# One curve for every wavelength

These are ideal black bodies, calculated from Planck's law. For each of three wavelengths we collect the light in a band whose full width is 2 % of that wavelength. Start on the right, with the share of the total power that falls in each band. In your mind, slide the yellow curve to the right until its peak meets the red one. What happens to the rest of the curve?

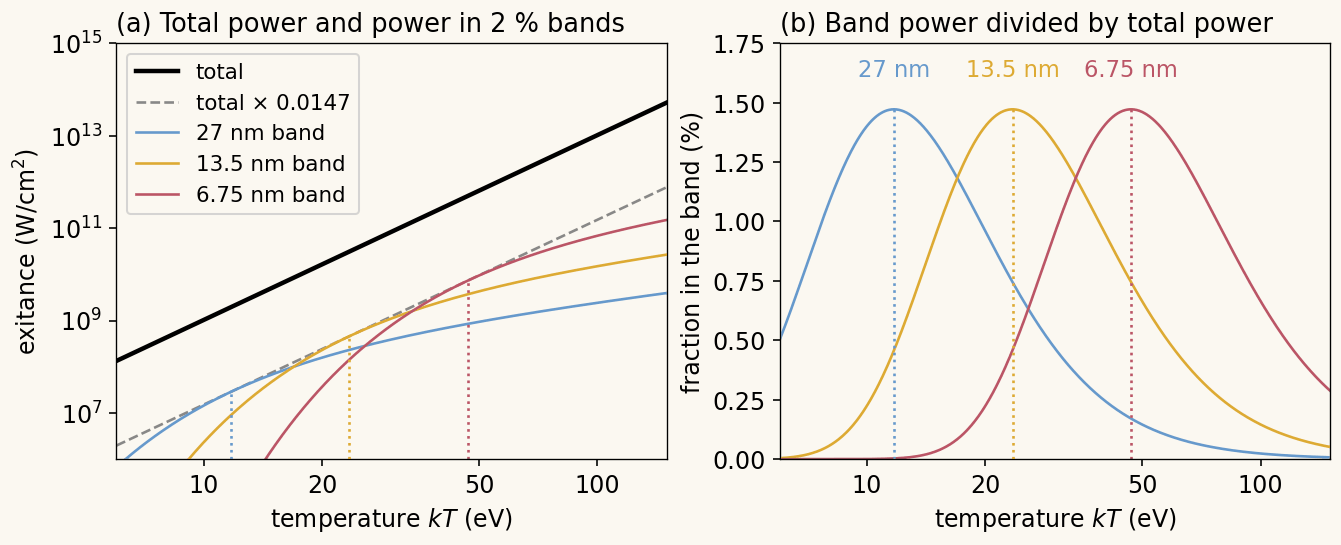

It fits all the way along. Planck's law compares the photon energy $hc/\lambda$ with the thermal energy $kT$, so for bands of equal relative width the share depends only on the product $\lambda T$. Halve the wavelength, double the temperature, and you have the same share again. On a logarithmic axis, doubling is always the same step sideways.

Now the left panel. Follow the dashed line, and see where each coloured curve touches it. Those are the three best temperatures, marked by the dotted lines. The dashed line is a fixed share of the total, so it climbs as $T^4$. From one touching point to the next, the temperature doubles and the power rises by $2^4=16$, in the band and in total alike. That is the price of halving the wavelength while keeping the best share.

Your turn. Soft X-rays at 2.7 nm pass through water well enough to image cells. Take a 2 % band there. No curve is drawn for it, but you don't need one:

1. Read the temperature at the blue dotted line. The new wavelength is ten times shorter than 27 nm, so multiply by ten.
2. Read the power where the blue curve touches the dashed line, and multiply by $10^4$.
3. Check: go to your new temperature and read the dashed line there.

Both routes should bring you to about $3\times10^{11}$ W/cm² in the band. A real plasma, which radiates strongly in some lines and weakly elsewhere, need not obey this rule.